Self-similar pinch-off of a filament neck, read from its conductance

1. The readings

An electrochemical metallisation cell conducts while a metal filament joins its electrodes. Take as the filament a model silver nanowire with a single neck, held at 500 K. No measured property of silver enters, and every inferred value belongs to the model. The readings below are made up for the exercise and rounded as data are.

Reading 1: t₁ = 0 s, neck conductance G₁ = 28.3 mS
Reading 2: t₂ = 80 s, neck conductance G₂ = 19.7 mS
Reading 3: t₃ = 100 s, neck conductance G₃ = 12.5 mS

Each conductance has a relative standard error σ = 1 %. An image taken at t₁ shows a neck 20 nm across, of radius a₁ = 10.0 ± 0.3 nm. Its flanks are cones of half-angle θ = 46° ± 2°, measured from the wire axis. Each ± denotes a standard error, the errors are independent, and the times are taken as free of error. The resistance of the leads and of the rest of the wire is taken as constant and has been subtracted.

Your task is to find when the neck breaks, how mobile its surface is, and what its resistivity is. At each "Predict", write down an answer before reading on.

2. How the surface moves

The results hold under three premises.

(a) The wire is an axisymmetric continuum of radius r(z, t). Its shape changes by surface diffusion alone, with a constant, isotropic surface energy γ and surface diffusivity D. It is free of stress, and the read current neither heats it nor drives atoms.

(b) The neck closes at z = 0 at a time tₚ. It is symmetric about z = 0, keeps its shape up to a rescaling of r and z, and has flanks that tend to a fixed cone, r = c|z| with c = tan θ.

(c) Ohm's law holds locally, with a uniform resistivity ρ that does not depend on the size of the neck. The surroundings insulate.

Let a prime denote the derivative along the axis. The sum of the principal curvatures, counted positive for a sphere, is

κ = 1/(rs) − r″/s³, with s = √(1 + r′²).

By the Gibbs–Thomson relation, the chemical potential of an atom of volume Ω is raised by γΩκ. An element of arc along the profile has length s dz. With ν mobile atoms per unit area and Boltzmann's constant k, the flux of atoms per unit length of circumference is therefore

J = −(νD/kT) γΩ κ′/s.

Predict: what equation for r follows if no atoms are lost?

A slice of volume πr² dz grows by its net inflow, so 2πr ∂r/∂t = −Ω(2πrJ)′. Inserting J gives

∂r/∂t = B L[r], with L[r] = (1/r)(rκ′/s)′ and B = νDγΩ²/(kT). (1)

The mobility B has the dimension length⁴/time.

3. The shrinking scale

Predict: can the radius and the axial length of the neck shrink at different rates? With what power of the remaining time τ = tₚ − t do they vanish?

If r and z were rescaled by different factors, the slope of the flanks would change by the ratio of those factors. Premise (b) fixes that slope, so one length ℓ(t) serves for both:

r = ℓ H(η), with η = z/ℓ.

At fixed z this gives ∂r/∂t = (H − ηH′) dℓ/dt, where the prime on H means d/dη. Magnifying a shape by ℓ leaves s unchanged, divides κ by ℓ and divides L by ℓ³. Equation (1) becomes

(H − ηH′) ℓ³ dℓ/dt = B L[H].

Since H does not depend on time, ℓ³ dℓ/dt is a constant, negative for a shrinking neck. A constant factor in ℓ can be absorbed into the definitions of H and η, so we choose this constant as −B/4. Integration with ℓ = 0 at tₚ gives

ℓ = (Bτ)^(1/4), and L[H] = −(H − ηH′)/4. (2)

Write h₀ = H(0). The neck radius a then obeys

a = h₀(Bτ)^(1/4), or a⁴ = Aτ with A = h₀⁴B. (3)

The exponent has followed without solving the equation for H. We leave that equation unsolved and will assume a value of h₀ when one is needed.

Predict: how fast do the flanks move while the neck closes?

On the cone r = cz, with z > 0, the curvature is κ = 1/(csz). Equation (1) gives ∂r/∂t = B/[c(1 + c²)z³], whereas the waist moves at da/dt = −h₀B/(4ℓ³). The ratio of the two speeds is proportional to (ℓ/z)³. At fixed z it tends to zero as the neck closes, in agreement with the fixed cone of premise (b).

4. The conductance

Predict: the area of the waist vanishes as τ^(1/2). Does the conductance do the same?

Under premise (c) the potential obeys Laplace's equation, and no current crosses the wall. Magnifying the neck at fixed voltage V magnifies the potential pattern with it. The current density scales as V/(ρℓ) and the area as ℓ², so the current scales as Vℓ/ρ. The neck gets shorter as it gets thinner, and

G = g a/ρ, (4)

where the pure number g is set by the shape.

We still have to show that g is finite and not zero for flanks of unlimited length. Consider the hyperboloid r² = a² + z² tan²θ. Put f = a/sin θ and use the oblate spheroidal coordinates u and ψ, defined by

r = f √(1 + u²) sin ψ, z = f u cos ψ.

Here r denotes the distance of any point from the axis, and the wall is ψ = θ. For a potential φ(u), Laplace's equation reads d/du[(1 + u²) dφ/du] = 0. Its solution with a total drop V is φ = (V/π) arctan u. The coordinates are orthogonal, so this potential sends no current through the wall.

In the plane of the waist, u = 0, the field has the magnitude V/(πf cos ψ) = V/[π√(f² − r²)]. The current is

(V/ρ) ∫₀ᵃ 2r dr/√(f² − r²) = (2Vf/ρ)(1 − cos θ).

Dividing by V and using f = a/sin θ gives

g = 2 tan(θ/2) for the hyperboloid. (5)

Now return to the profile H. The ratio H/√(1 + η²) is continuous and positive, and it tends to c at both ends, so it lies between two positive bounds. The neck therefore contains one hyperboloid and is contained in another. By Rayleigh's monotonicity law, adding conducting material cannot lower a conductance, so g lies between two finite positive values.

Equations (3) and (4) now give the law of collapse:

G = (g h₀/ρ) [B(tₚ − t)]^(1/4). (6)

The rate of fall, −dG/dt = G/(4τ), grows without bound as τ tends to zero.

5. Inverting the readings

Predict: how can three readings test the exponent when tₚ is unknown?

Try G = Kτⁿ with K, tₚ and n all free, and put m = 1/n. Then Gᵐ is linear in t. Taking a ratio of differences removes both K and tₚ:

[(G₁/G₂)ᵐ − 1]/[1 − (G₃/G₂)ᵐ] = (t₂ − t₁)/(t₃ − t₂). (7)

The left side is the integral of exp(mx) from 0 to ln(G₁/G₂), divided by the integral of exp(−mx) from 0 to ln(G₂/G₃). It rises strictly with m, so there is at most one root. The root is m = 4.07, which gives n = 0.246, and the corresponding straight line reaches zero at 103.7 s.

As a direct comparison, interpolate Gᵐ linearly between readings 1 and 3. For n = 1/4 this predicts G₂ = 19.6 mS. A conductance proportional to the area, n = 1/2, predicts 16.9 mS. The reading of 19.7 mS is within σ of the first and more than 10σ from the second. From here on we fix n = 1/4 and use readings 1 and 3.

The three readings fall close to one straight line when (G/G₁)⁴ is plotted against time, as n = 1/4 requires, and this line reaches zero at the rupture time tₚ. Both curves are drawn through readings 1 and 3, so reading 2, at 80 s, is the test. The curve for n = 1/2 sags well below it.

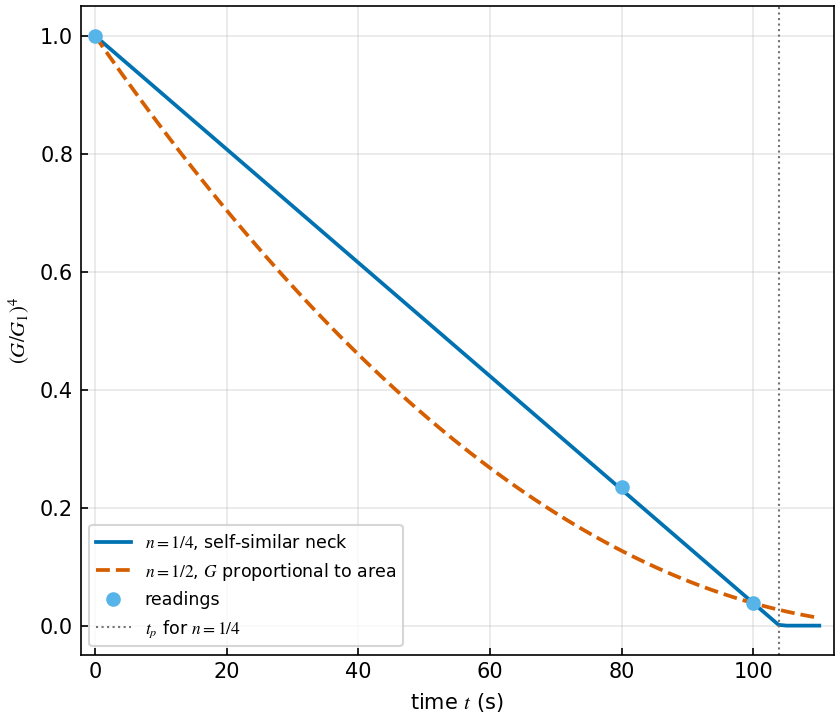

Write τᵢ = tₚ − tᵢ, Δ = t₃ − t₁ and q = (G₁/G₃)⁴. Equation (6) gives q = τ₁/τ₃, and τ₁ − τ₃ = Δ, so

tₚ = t₃ + Δ/(q − 1). (8)

With q = 26.3, the neck breaks at tₚ = 103.96 s.

Predict: would more conductance readings separate B from ρ?

They would not. Multiplying B by 16 and ρ by 2 leaves (6) unchanged at every time. The image supplies the missing length, and (3) and (4) give

A = a₁⁴/τ₁, ρ = g a₁/G₁. (9)

The first is A = 96 nm⁴/s, which needs no value of h₀ or g.

For the resistivity we assume that g is that of the hyperboloid with the imaged waist and angle. This is a model for the conduction and is not claimed to solve (2). Equation (5) gives g = 0.849, and so ρ = 3.0 × 10⁻⁷ Ω m.

For the mobility we assume h₀ = 0.7, which gives B = A/h₀⁴ = 400 nm⁴/s. With the further assumed values γ = 1 J/m², Ω = 0.02 nm³ and ν = 10 nm⁻², equation (1) gives the model's diffusivity at 500 K:

D = BkT/(νγΩ²) = 6.9 × 10⁻¹⁶ m²/s.

6. How the errors carry through

We work to first order in the errors. Let εᵢ = δGᵢ/Gᵢ, and add independent contributions in quadrature.

Predict: does tₚ move if every conductance is read too high by the same percentage?

Differentiating (8) gives δtₚ = −Δ δq/(q − 1)², with δq = 4q(ε₁ − ε₃). Since q = τ₁/τ₃ and q − 1 = Δ/τ₃,

δtₚ = −4(τ₁τ₃/Δ)(ε₁ − ε₃). (10)

A common gain error cancels. Independent errors leave the standard error 4√2 σ τ₁τ₃/Δ, so

tₚ = 103.96 ± 0.23 s.

The factor τ₃ shows the value of a late reading. The same formula with reading 2 in place of reading 3 gives ±1.8 s, which is 7.6 times as large.

Predict: if some lead resistance Rₓ was not subtracted, does the inferred rupture come early or late?

The reading is then 1/(1/Gᵢ + Rₓ), so εᵢ = −GᵢRₓ. Equation (10) gives

δtₚ = 4(τ₁τ₃/Δ)(G₁ − G₃)Rₓ.

This is positive, so the inferred rupture comes late. For Rₓ = 1 Ω the shift is 0.26 s.

Predict: which measurement limits the accuracy of A?

From (9), δA/A = 4 δa₁/a₁ − δtₚ/τ₁. Inserting (10),

δA/A = 4 δa₁/a₁ + 4(τ₃/Δ)(ε₁ − ε₃). (11)

The radius contributes 12 % and the two conductances together contribute 0.22 %, so the image sets the error:

A = 96 ± 12 nm⁴/s.

With the assumed parameters held fixed, B and D have the same relative error, 12 %. A change in the assumed h₀ adds −4 δh₀/h₀ to the relative change of both.

For the resistivity, the derivative of ln tan(θ/2) is 1/sin θ. With δθ in radians, (5) and (9) give

δρ/ρ = δa₁/a₁ + δθ/sin θ − ε₁. (12)

The three terms contribute 3.0 %, 4.9 % and 1.0 %, for a total of 5.8 % within the hyperboloid model. Here the angle is the largest source of error.

Predict: how would you isolate the error of the exponent, when K and tₚ shift along with it?

Varying G = Kτⁿ gives εᵢ = C + δn ln(τᵢ/τ₁) + n δtₚ/τᵢ, where C is the same for all three readings. Choose the weights

w₁ = 1/τ₂ − 1/τ₃, w₂ = 1/τ₃ − 1/τ₁, w₃ = 1/τ₁ − 1/τ₂.

They satisfy Σwᵢ = 0 and Σwᵢ/τᵢ = 0, so the weighted sum of the three equations loses both C and δtₚ:

δn = Σwᵢεᵢ / Σwᵢ ln(τᵢ/τ₁). (13)

The standard error is σ√(Σwᵢ²) divided by the magnitude of the denominator. With the τᵢ of the free fit (7), the result is n = 0.246 ± 0.013, within one standard error of 1/4.

7. What the collapse means for retention

Predict: for what share of its remaining life does the neck conduct less than half as well as it does at t₁?

By (6), τ/τ₁ = (G/G₁)⁴, so the share is 1/16. Of the 104 s that remain at t₁, the first halving of the conductance takes 97.5 s. As long as premises (a) to (c) hold, the whole second half is lost in the last 6.5 s. By (3), the remaining life of a neck in this regime is a⁴/A, so a neck of half the radius lasts one sixteenth as long.